\textbf{Lecturer:} Near a critical temperature $T_c$, write $t=1-T/T_c$. Let $\sigma$ be the interfacial tension, $\Delta\rho$ the density difference of the coexisting phases and $\xi$ the correlation length, with
\begin{equation}
\sigma\simeq\sigma_0t^{\mu},\qquad \Delta\rho\propto t^{\beta},\qquad \xi\propto|t|^{-\nu}.
\end{equation}
Widom's premise is that the interface is a slab of thickness $\xi$ that costs the singular free-energy density, which scales as $t^{2-\alpha}$. Hence
\begin{equation}
\mu=2-\alpha-\nu=\gamma+2\beta-\nu=(d-1)\nu .
\label{eq:widom}
\end{equation}
The second form uses $\alpha+2\beta+\gamma=2$, with $\gamma$ the susceptibility exponent. The third uses hyperscaling, $2-\alpha=d\nu$, in $d$ dimensions. Eliminating $t$ gives $\sigma\propto(\Delta\rho)^{\mu/\beta}$.

\textbf{Student:} That is a chain of premises. Show me one system where the tension is computed, not estimated.

\textbf{Lecturer:} Take adsorbed atoms on a square grid of sites on a model wafer surface, so $d=2$ and $\sigma$ is a free energy per length. Each site is empty or filled, and filled neighbours gain an energy $\varepsilon$. With $n=(1+s)/2$ and $s=\pm1$, this is the Ising model with coupling $J=\varepsilon/4$. At coexistence its field is zero. Put $\lambda=J/(k_BT)$.

Now draw the boundary between a dense and a dilute patch along a grid axis. Each column of width $a$ has one unlike pair across the boundary, which costs $\varepsilon/2$, twice the coupling. If the boundary height changes by $n$ sites from one column to the next, $|n|$ more unlike pairs cost $|n|\varepsilon/2$. The steps are independent, so one column contributes
\begin{equation}
z=e^{-2\lambda}\sum_{n=-\infty}^{\infty}e^{-2\lambda|n|}=e^{-2\lambda}\coth\lambda ,
\end{equation}
and the tension follows from $\sigma a=-k_BT\ln z$:
\begin{equation}
\frac{\sigma a}{k_BT}=2\lambda+\ln\tanh\lambda .
\label{eq:sigma}
\end{equation}

\textbf{Student:} You left out overhangs, and islands inside each patch.

\textbf{Lecturer:} I did. Onsager's solution of the full square lattice, which includes them, gives the same expression for a boundary along an axis below $T_c$. So the one-column sum has the right answer for the whole model.

The tension vanishes where $\tanh\lambda=e^{-2\lambda}$, that is, at $\sinh2\lambda_c=1$, or $\lambda_c=\tfrac12\ln(1+\sqrt2)$. The derivative of \eqref{eq:sigma} with respect to $\lambda$ is $2+2/\sinh2\lambda$, whose value at $\lambda_c$ is 4. Since $\lambda=\lambda_c/(1-t)$,
\begin{equation}
\frac{\sigma a}{k_BT_c}\simeq4\lambda_c\,t ,\qquad \mu=1 .
\end{equation}

\textbf{Student:} And the correlation length? If you choose it to fit, nothing is tested.

\textbf{Lecturer:} It comes from the bulk. Onsager's transfer matrix gives, for correlations along an axis above $T_c$ in zero field,
\begin{equation}
\frac{a}{\xi}=-\left(2\lambda+\ln\tanh\lambda\right)\simeq4\lambda_c|t| .
\end{equation}
So $\nu=1$ and $\mu=(2-1)\nu$, as \eqref{eq:widom} demands. Write $\xi\simeq\xi_0^+|t|^{-\nu}$ above $T_c$. The amplitudes then combine to
\begin{equation}
\frac{\sigma_0\,\xi_0^+}{k_BT_c}=1 ,
\end{equation}
with neither $a$ nor $\varepsilon$ left in it. The other two forms also hold: with the square-lattice values $\alpha=0$, $\beta=1/8$ and $\gamma=7/4$, they give $2-0-1=1$ and $7/4+1/4-1=1$.

\textbf{Student:} But $\alpha=0$ hides a logarithm. The singular free energy goes as $t^2\ln|t|$, so your slab would give $t\ln|t|$.

\textbf{Lecturer:} Correct, and the computed tension has no logarithm. The slab estimate with $\alpha$ therefore counts powers here. The form $\sigma\sim k_BT_c/\xi^{d-1}$ reproduces the linear law itself.

\textbf{Student:} Now eliminate temperature.

\textbf{Lecturer:} The Onsager--Yang result for the order parameter is the coverage difference,
\begin{equation}
\Delta\rho=\left(1-\sinh^{-4}2\lambda\right)^{1/8}.
\end{equation}
Let $S=\sinh2\lambda=(1-\Delta\rho^8)^{-1/4}$. Because $-\ln\tanh\lambda=\operatorname{arsinh}(1/S)$, we get a closed relation between tension and density:
\begin{equation}
\frac{\sigma a}{k_BT}=\operatorname{arsinh}S-\operatorname{arsinh}\frac1S
\simeq\frac{(\Delta\rho)^8}{2\sqrt2}\qquad(\Delta\rho\to0).
\end{equation}
The exponent is $\mu/\beta=8$. Here are three temperatures:

\begin{center}
\begin{tabular}{cccc}
$t$ & $\sigma a/(k_BT)$ & $\Delta\rho$ & $\sigma a/(k_BT\,\Delta\rho^8)$\\ \hline
0.1 & 0.190 & 0.896 & 0.456\\
0.01 & 0.0177 & 0.686 & 0.363\\
0.001 & 0.00176 & 0.515 & 0.354
\end{tabular}
\end{center}

The last column falls towards $1/(2\sqrt2)$, which is 0.354. To attach units, assume $T_c$ is 647 K and $a$ is 0.4 nm. Then $\varepsilon$ is 98.3 meV, and at $t$ equal to 0.01 the tension is 2.45 meV/nm.

\textbf{Student:} Eight is nowhere near Macleod's four. Does that count against his rule for bulk fluids?

\textbf{Lecturer:} No, the grid gives the exponent for $d=2$. For a model bulk fluid in $d=3$, assume $\nu$ is 0.630 and $\beta$ is 0.326. Then \eqref{eq:widom} gives $\mu=2\nu$, which is 1.26, and $\mu/\beta$ is 3.87.

\textbf{Student:} Mean-field theory needs no such input. What does it say?

\textbf{Lecturer:} Let $\phi$ be the density measured from its critical value, with bulk values $\pm\phi_0$. Take the excess free-energy density $\tfrac u4(\phi^2-\phi_0^2)^2+\tfrac\kappa2(d\phi/dz)^2$, with constant $u$ and $\kappa$ and $\phi_0^2\propto t$. In the minimising profile the two terms are equal, so
\begin{equation}
\sigma=\int_{-\phi_0}^{\phi_0}\sqrt{\frac{\kappa u}{2}}\,(\phi_0^2-\phi^2)\,d\phi
=\frac43\sqrt{\frac{\kappa u}{2}}\;\phi_0^3 .
\end{equation}
Since $\Delta\rho=2\phi_0$, the exponent is 3, and $\mu=3/2$.

\textbf{Student:} Then I have caught you. The profile is $\phi_0\tanh[z/(2\xi)]$ with $\xi=\sqrt{\kappa/u}/(\sqrt2\,\phi_0)$, so $\nu=1/2$. In three dimensions $(d-1)\nu=1$, not $3/2$.

\textbf{Lecturer:} You have caught hyperscaling, not the slab. With $\alpha=0$, the first form gives $2-0-1/2=3/2$. The third agrees with it at $d=4$, so in three dimensions mean-field theory breaks the premise behind the third form.

\textbf{Student:} So is the parachor constant or not?

\textbf{Lecturer:} Apart from the molar mass, it is $P=\sigma^{1/4}/\Delta\rho$. Hence
\begin{equation}
P\propto(\Delta\rho)^{\mu/(4\beta)-1}.
\end{equation}
On the grid $P\propto\Delta\rho$, which vanishes at $T_c$. In mean-field theory $P\propto(\Delta\rho)^{-1/4}$, which diverges. With the assumed three-dimensional exponents, and pure power laws throughout, lowering $t$ from 0.1 to 0.001 raises $P$ by 5.2 percent. Macleod's four would make $P$ constant, and the three-dimensional exponent lies between the mean-field 3 and that 4.

$t$ runs from 0.001 to 0.1 in the plot, which shows the pure power laws for $P$, each divided by its value at $t$ equal to 0.1, with $\nu$ fixed at 0.630 and $\beta$ at 0.326 for the three-dimensional fluid. Towards $T_c$, on the left, the grid curve falls and the mean-field curve rises, while the three-dimensional one stays close to Macleod's constant.

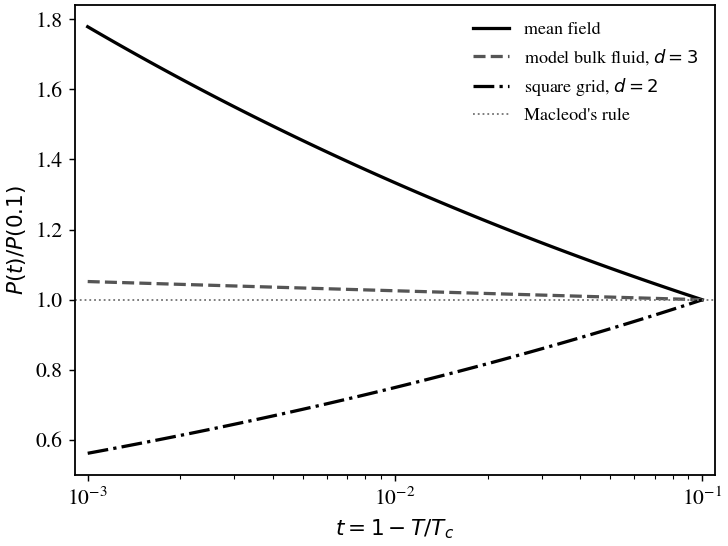

\textbf{Student:} Can you also give me a tension for the bulk fluid?

\textbf{Lecturer:} The exponents alone cannot. Two-scale-factor universality adds the premise that $\sigma_0(\xi_0^+)^2/(k_BT_c)$ is one number for the whole universality class. Assume it is 0.37, take the same $T_c$, and assume $\xi_0^+$ is 0.15 nm. Then
\begin{equation}
\sigma=\frac{\sigma_0(\xi_0^+)^2}{k_BT_c}\,\frac{k_BT_c}{(\xi_0^+)^2}\,t^{2\nu}
\end{equation}
gives 4.44 × 10⁻⁴ N/m at $t$ equal to 0.01. On the grid, the corresponding combination was computed and equals 1. In the bulk model it is an input.